Steady stress in an aluminium comb: inferring Z* and σ_T from node voltages

A model aluminium power comb has ten fingers on one spine. Current enters at spine junction 1 and leaves at the finger tips. The contacts pass current but no atoms. From voltages and stresses at its nodes you will infer the effective charge number Z* and the initial stress σ_T.

Conventions: σ is hydrostatic stress, tension positive; V is electric potential; e > 0. The electron wind, with the direct force included, pushes atoms toward higher potential with force Z*e ∇V, where Z* > 0. Temperature, Z*, atomic volume Ω and the effective bulk modulus B are uniform, the elastic response is linear, the initial stress is uniform, and the metal is free of voids.

STEP 1. Balance the forces

A stress gradient pushes atoms with force Ω ∇σ. In the steady state no atoms cross a blocked end, so none cross any section of the tree.

Stop and predict: where is the tension highest?

Zero flux requires Ω ∇σ + Z*e ∇V = 0. Stress is continuous at junctions, so throughout the tree

σ + βV = constant, with β = eZ*/Ω.

Tension is highest where V is lowest. Along a uniform segment V is linear, so that place is a node.

STEP 2. Fix the constant

The fractional change in atom density is −(σ − σ_T)/B. Atoms are conserved, so the volume integral of σ − σ_T vanishes. B cancels, leaving

σ_i = σ_T + β(V_avg − V_i),

where V_avg is the mean potential weighted by metal volume.

Each segment contributes its volume times the mean of its two end potentials. Hence V_avg = Σ ω_j V_j over all 20 nodes, where ω_j is half the volume of the segments meeting at node j, divided by the total volume.

STEP 3. Read the data

These values were made up for the exercise and rounded as data are. The nine spine segments are each 8 µm long and 4 µm wide; the fingers are 20 µm long and 0.5 µm wide. Thickness is common to all. Potentials are relative to a fixed reference.

Finger: junction V (mV), tip V (mV), tip σ (MPa)
1: 10.01, 8.02, 44
2: 9.09, 7.08, 66
3: 8.31, 6.31, 100
4: 7.58, 5.62, 121
5: 7.01, 4.98, 148
6: 6.49, 4.51, 155
7: 6.12, 4.09, 176
8: 5.79, 3.82, 181
9: 5.61, 3.58, 187
10: 5.48, 3.51, 197

All errors are independent with zero mean. Their standard deviations are s_σ = 4 MPa for stress and s_V = 0.02 mV for potential.

Stop and predict: what would a common offset in all the potentials change?

Nothing in the inferred parameters: V_avg and V_i shift together.

STEP 4. Infer the parameters

Let V_m and σ_m be the means over the n = 10 tips, and S = Σ(V_i − V_m)². The least-squares line through the tip data gives

β = −Σ(V_i − V_m)σ_i / S
σ_T = σ_m + β(V_m − V_avg).

The data give V_avg = 6.84 mV, V_m = 5.15 mV and β = 33.8 MPa/mV. Therefore σ_T = 80.3 MPa. With an assumed Ω = 0.017 nm³,

Z* = βΩ/e = 3.59.

STEP 5. Carry the errors through

Stop and predict: how does a potential error enter a fit of stress?

Put the measured V_i into the true line. The mismatch is ε_i = δσ_i + β δV_i, with variance s² = s_σ² + β²s_V². To first order δβ = −Σ(V_i − V_m)ε_i/S, so

var(β) = s²/S.

For σ_T, the fitted line at V_avg has error Σ g_i ε_i, where

g_i = 1/n + (V_avg − V_m)(V_i − V_m)/S.

The error of V_avg itself adds −β Σ ω_j δV_j. A tip potential enters both terms, so its coefficient is β(g_i − w), where w is the weight ω of a tip. Since Σ g_i = 1, squaring and adding gives

var(σ_T) = s_σ² q + β²s_V² (q − 2w + Σ ω_j²),
q = Σ g_i² = 1/n + (V_avg − V_m)²/S.

Results, with one standard deviation:

β = 33.8 ± 0.9 MPa/mV
Z* = 3.59 ± 0.09, at fixed Ω
σ_T = 80.3 ± 2.0 MPa

STEP 6. Test the worst node

Stop and predict: which node decides?

Tip 10 has the lowest potential. Its fitted stress is σ_10 = σ_m + β(V_m − V_10). V_avg has dropped out, because σ_T was inferred from the same line. With h = 1/n + (V_10 − V_m)²/S, the same propagation gives

var(σ_10) = s_σ² h + β²s_V² (1 − h).

Thus σ_10 = 193.0 ± 2.0 MPa. For an assumed nucleation threshold σ_crit = 250 MPa, the fitted stress lies more than three standard deviations below the threshold. Every other node has a higher potential and so a lower fitted steady stress. The fitted steady state therefore stays below the threshold throughout the comb. Zero flux was a premise, so this verdict covers the steady state and not the transient before it.

Hydrostatic stress σ is plotted against potential V for the ten tips, together with the fitted line for β = 33.8 MPa/mV and σ_T = 80.3 MPa. The line passes through σ_T at V_avg, which lies above all but the two highest tip potentials. Toward low V it rises to its highest node stress at tip 10, still below the assumed threshold σ_crit = 250 MPa.

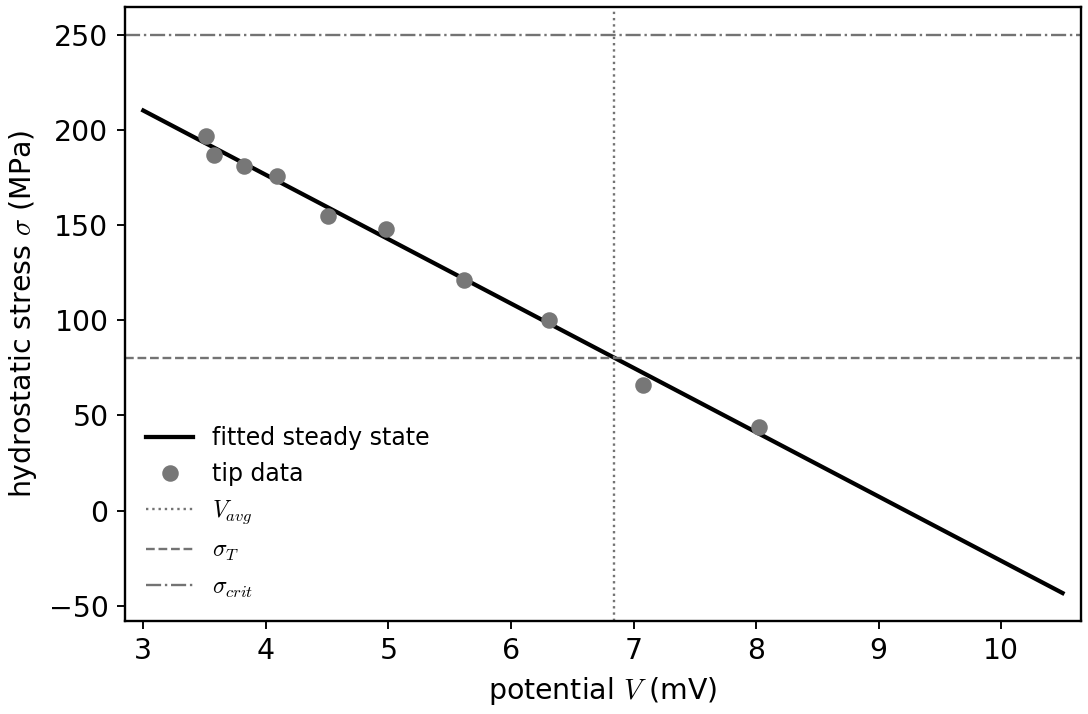

